Appendix: Optimum stiffness of a gas-bearing ALD head and its scaling limits

1. Model and conventions

A thin silicon solar wafer floats between two identical, mirror-aligned heads for spatial atomic layer deposition. Inert gas enters each head through capillaries, spreads along a bearing groove of width s, crosses a land of length L on either side and leaves through vent slots at ambient pressure. Pressures are gauge pressures, except the ambient pressure Pa, which is absolute. The supply pressure is ps, the groove pressure is p, and b = p/ps. When the wafer is centred, both gaps equal h.

The base model has these premises: ps ≪ Pa, so that the gas density is uniform; viscous flow without inertia; no slip at the walls; quasi-static wafer motion; and uniform pressure in each groove. One capillary of bore d and length l feeds a groove length w. The viscosity η is the same in capillary and gap.

The pressure falls linearly across each land. The load on one groove length is therefore w(s + L)p, and w(s + L) is its effective area. With vent slots of width e the pitch is P = L + s + L + e, and the effective area per wafer area is φ = (s + L)/P. The effective area of one whole face is φS, where S is the wafer area.

The flow through two lands and the flow through the capillary are

Q = w h³ p/(6ηL),   Q = πd⁴(ps − p)/(128ηl).

Equating them gives

b = 1/[1 + (h/h₀)³],   h₀³ = 3πLd⁴/(64lw).

The viscosity has cancelled. The length h₀ is the gap at which capillary and film have equal flow resistance.

2. Dimensional analysis and the optimum

The force F on one face can depend on φS, ps, h, h₀ and η. Among these, η is the one quantity whose dimension contains a time beyond that of pressure, so it cannot enter a quasi-static force. Since the load is proportional to the effective area, F = φS ps Φ(h/h₀), and the flow balance supplies Φ = b.

Since db/dh = −3b(1 − b)/h at a fixed restrictor, the stiffness of one face is

k = −dF/dh = 3φS ps b(1 − b)/h.

For a design comparison at fixed gap, h₀ is varied through the capillary. The identity b(1 − b) = 1/4 − (b − 1/2)² places the peak at b = 1/2, with

k_max = 3φS ps/(4h).

Moving the wafer by z changes the gaps to h − z and h + z. Both faces contribute to the restoring force, and their stiffnesses add. Per wafer area the centred pair has

κ = 6φ ps b(1 − b)/h,   κ_max = 3φ ps/(2h).

Further dimensionless groups are the displacement ζ = z/h, the weight W = mg/(φps) with m the wafer mass per area, the pressure σ = ps/Pa, the slip number Kn = ℓ/h with slip length ℓ, the quadratic share ε of the feed pressure drop, and a bending wavelength divided by its crossover value. Sections 4 to 6 take them in turn.

3. Restrictor and gap regimes

Let x = h/h₀. The factor b(1 − b) = x³/(1 + x³)² has two limits:

x ≪ 1:  b(1 − b) = x³(1 − 2x³ + …),  k ≈ 3φS ps h²/h₀³
x ≫ 1:  b(1 − b) = x⁻³(1 − 2x⁻³ + …),  k ≈ 3φS ps h₀³/h⁴

For x ≪ 1 the groove sits near supply pressure and a change of gap barely alters it. For x ≫ 1 the film offers little resistance and the groove sits near ambient. The two asymptotes cross at x = 1, which is the fixed-gap optimum. The true stiffness there is one quarter of the asymptotic value.

The bore enters as x³ ∝ d⁻⁴. Relative to the optimum bore d* at the same gap,

k/k_max = 1/cosh²[2 ln(d/d*)] = 1 − 4(d/d* − 1)² + … .

A bore 10 percent above d* lowers the stiffness by 3.55 percent.

A different optimum appears when the restrictor is fixed and the gap varies. Then k ∝ x²/(1 + x³)², and

d ln k/d ln h = 6b − 4.

The stiffness peaks at b = 2/3, where x³ = 1/2. At b = 1/2 it still rises as the gap closes, with logarithmic slope −1. The choice b = 2/3 costs one ninth of the stiffness available at the same gap, because 4 · (2/3) · (1/3) = 8/9.

This matters for wafers of uneven thickness. With a fixed distance between the heads, a thickness change δt changes each gap by −δt/2. Let the actual gap be f times the nominal gap. In units of the nominal κ_max, the two designs have

nominal b = 1/2:  4f²/(1 + f³)²
nominal b = 2/3:  2f²/(1 + f³/2)²

They are equal at f³ = √2, that is f = 1.12. Below this ratio the first design is stiffer; above it the second is.

The designs with nominal b = 1/2 and nominal b = 2/3 are compared here by their centred stiffness as the actual gap varies, with the restrictors, the supply pressure and the nominal gap held fixed. The first design peaks at f = 0.794 and is already losing stiffness at the nominal gap. The second has its lower peak at f = 1, so its stiffness changes little for small departures from the nominal gap.

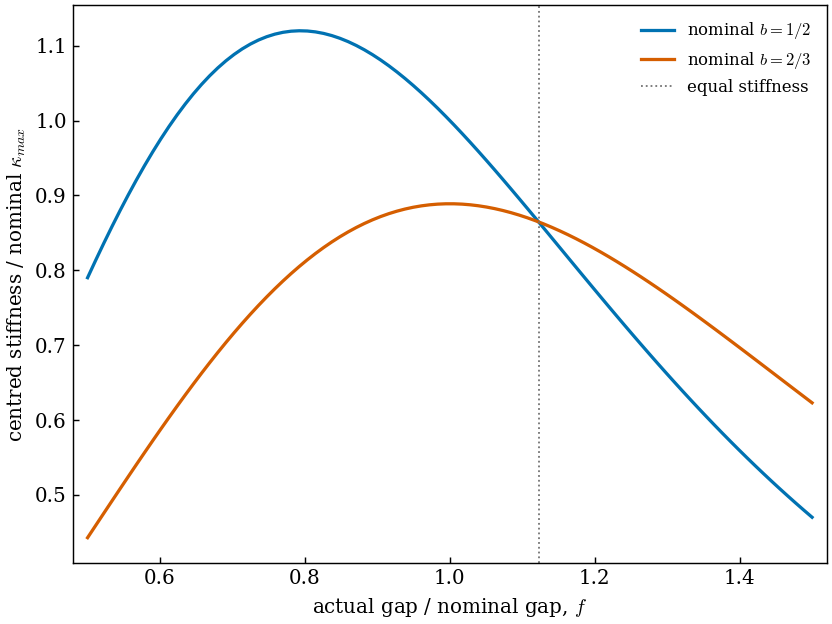

4. Displacement and weight

With r = (1 − b)/b evaluated at the centre, the restoring force per wafer area is

f_r = φps {1/[1 + r(1 − ζ)³] − 1/[1 + r(1 + ζ)³]}.

Expansion about the centre gives

f_r = 6φps b(1 − b) ζ [1 + Cζ² + …],   C = 10/3 − 12b + 9b².

The even powers cancel because the heads are identical. The coefficient C vanishes at b = (6 ± √6)/9, that is at 0.395 and 0.939. For small displacements the bearing softens between these values and hardens outside them. At b = 1/2, C = −5/12, so the stiffest centred design softens.

The derivative of f_r with respect to ζ is positive for 0 ≤ ζ < 1. The force thus grows up to contact, where it reaches

f_r(ζ → 1) = φps · 8(1 − b)/(8 − 7b),

which is 8φps/9 at b = 1/2. The linear law 3φpsζ/2 would reach this capacity at ζ = 16/27, which marks the crossover from the linear regime to the contact limit.

A horizontal wafer sinks until f_r = mg. To leading orders,

ζ = ζ₁(1 − Cζ₁²),   ζ₁ = W/[6b(1 − b)].

At b = 1/2 a floating position exists for W < 8/9, or ps > 9mg/(8φ).

The second head also removes a limit on stiffness. With a lower head alone, equilibrium requires φps b = mg, and the stiffness per area is 3mg(1 − b)/h, which is less than 3mg/h at any supply pressure. The double-sided optimum exceeds this bound by the factor φps/(2mg) when that factor is above one, and it grows in proportion to ps.

5. Corrections to the gas flow

Compressibility. Let the gas be ideal and isothermal, with inertia still absent. The mass flow through capillary and land is then proportional to the difference of squared absolute pressures. With β = 1/(1 + x³), the balance gives

b = {√[1 + σ(2 + σ)β] − 1}/σ = β + σβ(1 − β)/2 + … .

The land pressure profile also bends. For q = σb, the mean gauge pressure over a land is Pa q(3 + 2q)/[3(2 + q)]. Writing λ = L/(s + L), the load becomes

F = φS ps [b + λσb²/6 + …].

Differentiation with dβ/dh = −3β(1 − β)/h yields

k = (3φS ps/h) β(1 − β) {1 + σ[1/2 − β(1 − λ/3)] + …}.

The peak at fixed gap moves to β = 1/2 − σ(1 − λ/3)/8, which corresponds to b = 1/2 + λσ/24. Its height is

k_max = [3φS ps/(4h)] (1 + λσ/6 + …).

For σ ≫ 1 the same flow law gives b → √β and F → φS ps(1 + λ/3)√β. Maximising √β(1 − β) gives β = 1/3, b = 1/√3 and k_max = (1 + λ/3)φS ps/(h√3). The two terms of 2 + σ are equal at σ = 2, which sets the crossover.

Slip. Let the gas velocity at each wall equal ℓ times its normal gradient, while the capillary keeps its no-slip flow. The velocity profile across the gap is proportional to y(h − y) + ℓh, and its integral replaces h³ by h³(1 + 6Kn). The logarithmic slope of the film conductance becomes

n = 3 − 6Kn/(1 + 6Kn),

and the stiffness is nφS ps b(1 − b)/h. The optimum stays at b = 1/2. Its height changes by the factor 1 − 2Kn to leading order. Within this boundary condition n tends to 2 for Kn ≫ 1, and the midpoint n = 5/2 lies at h = 6ℓ.

Inertia in the feed. Let the restrictor drop have a linear part and a part quadratic in flow, the latter being a share ε of the total. A relative flow change dQ/Q then changes the drop by the relative amount (1 + ε)dQ/Q. Combined with Q ∝ p h³ this gives

k = (3φS ps/h) (1 + ε)b(1 − b)/[1 + ε(1 − b)].

For designs with equal ε the optimum is

1 − b = 1/[1 + √(1 + ε)],   k_max = (3φS ps/h)(1 + ε)/[1 + √(1 + ε)]².

For small ε the peak is 3φS ps/(4h) times 1 + ε/2. For ε = 1, a purely quadratic restrictor, it lies at b = 2 − √2 and equals 6(3 − 2√2)φS ps/h, or 1.03 φS ps/h.

The quadratic part is modelled by an assumed loss of one dynamic pressure ρu²/2, with ρ the gas density and u the mean capillary velocity. For h₀ = h and b = 1/2, inserting the linear-flow velocity gives the leading estimate

ε₁ = ρ w h³ ps/(192π η² l L).

It reaches one at the gap h_i = [192π η² l L/(ρ w ps)]^(1/3). With the bore matched to each gap, the linear-feed premise requires h³ ≪ h_i³.

6. Bending of the wafer

Take a wafer with (001) faces bent cylindrically along [100], with zero stress normal to the faces and no in-plane tension. The transverse strain is zero in the width direction and −C12/C11 times the bending strain in the thickness direction. The bending rigidity per width is thus

D = (C11 − C12²/C11) t³/12,

where t is the wafer thickness.

For corrugations that vary across the grooves, with wavelengths long compared with the pitch P, the bearing acts as a uniform elastic foundation of stiffness κ. Let the unloaded wafer have a corrugation w₀ cos(2πX/Λ) and the floating wafer w₁ cos(2πX/Λ), with X the coordinate along [100]. The mean energy per area is

(1/4)[D(2π/Λ)⁴(w₁ − w₀)² + κw₁²].

Minimising it gives

w₁/w₀ = 1/[1 + (Λ/Λc)⁴],   Λc = 2π(D/κ)^(1/4).

The linear foundation requires w₁ ≪ h; w₀ itself may exceed the gap. For Λ ≪ Λc the corrugation survives, with relative reduction (Λ/Λc)⁴. For Λ ≫ Λc it is flattened to (Λc/Λ)⁴ of its unloaded amplitude. The crossover scales as Λc ∝ t^(3/4) (h/ps)^(1/4) at fixed b and φ. The choice b = 1/2 gives the shortest Λc at fixed gap.

7. Summary of regimes

The factors below multiply the peak stiffness 3φS ps/(4h) at fixed gap, except in the first, second and last rows.

Group | Small-value regime | Large-value regime | Crossover
x = h/h₀ | k ∝ h² at fixed h₀ | k ∝ h⁻⁴ at fixed h₀ | x = 1
ζ, for b = 1/2 | force (3/2)φpsζ(1 − 5ζ²/12) | force 8φps/9 at contact | ζ = 16/27
σ = ps/Pa | 1 + λσ/6 | 4(1 + λ/3)/(3√3) | σ = 2
Kn = ℓ/h | 1 − 2Kn | 2/3, within the slip condition | Kn = 1/6
ε | 1 + ε/2 | 8(3 − 2√2) at ε = 1 | ε₁ = 1
Λ/Λc | corrugation kept | corrugation reduced as Λ⁻⁴ | Λ = Λc

8. Numbers for a double-sided solar-wafer head

The model head has s = 1 mm, L = 2 mm, e = 1 mm, w = 2 mm and l = 10 mm. It works with ps = 2 kPa, Pa = 100 kPa and h = 30 µm. The square wafer has edge 156 mm and thickness 150 µm. Its mass per area is assumed to be 0.35 kg/m², and g = 9.81 m/s². The gas has an assumed viscosity of 2 × 10⁻⁵ Pa s, an assumed density of 1 kg/m³ and an assumed slip length of 0.1 µm.

Optimum. The effective-area fraction is φ = 0.500. The bore that gives b = 1/2 is d* = 207 µm. The base model then yields κ_max = 50 Pa/µm, or 1.22 N/µm for the whole wafer.

Gas use. At b = 1/2 the flow through both heads over the wafer area is 913 cm³/s, measured at ambient pressure. At fixed b the flow scales as ps h³ and the stiffness as ps/h. Halving the gap at fixed supply pressure, with the bore rematched, therefore doubles the stiffness and divides the flow by eight. At fixed flow, κ_max scales as h⁻⁴.

Weight. The wafer sinks by 68.7 nm, a fraction 0.00229 of the gap. The smallest supply pressure that avoids contact is 7.73 Pa. The double-sided stiffness is 146 times the upper bound 3mg/h for a lower head alone.

Flow corrections. At the optimum the leading changes of stiffness are 0.222 percent from compressibility, −0.667 percent from slip and 1.12 percent from feed inertia. Their sum is 0.675 percent. The slip crossover lies at 0.600 µm and the inertial one at 106 µm, so the working gap lies between them.

Thickness tolerance. For wafers thicker or thinner by 10 µm at fixed head distance, the centred stiffness in units of the nominal κ_max is:

Wafer | nominal b = 1/2 | nominal b = 2/3
thicker | 1.11 | 0.835
nominal | 1 | 0.889
thinner | 0.813 | 0.846

The design with b = 2/3 varies less over this range, and for the thinner wafer it is the stiffer of the two.

Bending. The compiled values C11 = 165.64 GPa and C12 = 63.94 GPa (Oses 2018, temperature not stated) give D = 0.0396 N m. With the model's κ_max the crossover wavelength is Λc = 33.3 mm, which is 5.56 times the pitch and shorter than the wafer edge. A corrugation with Λ equal to the wafer edge and an unloaded amplitude of 100 µm, larger than the gap, is reduced to 0.208 µm away from the free edges while floating.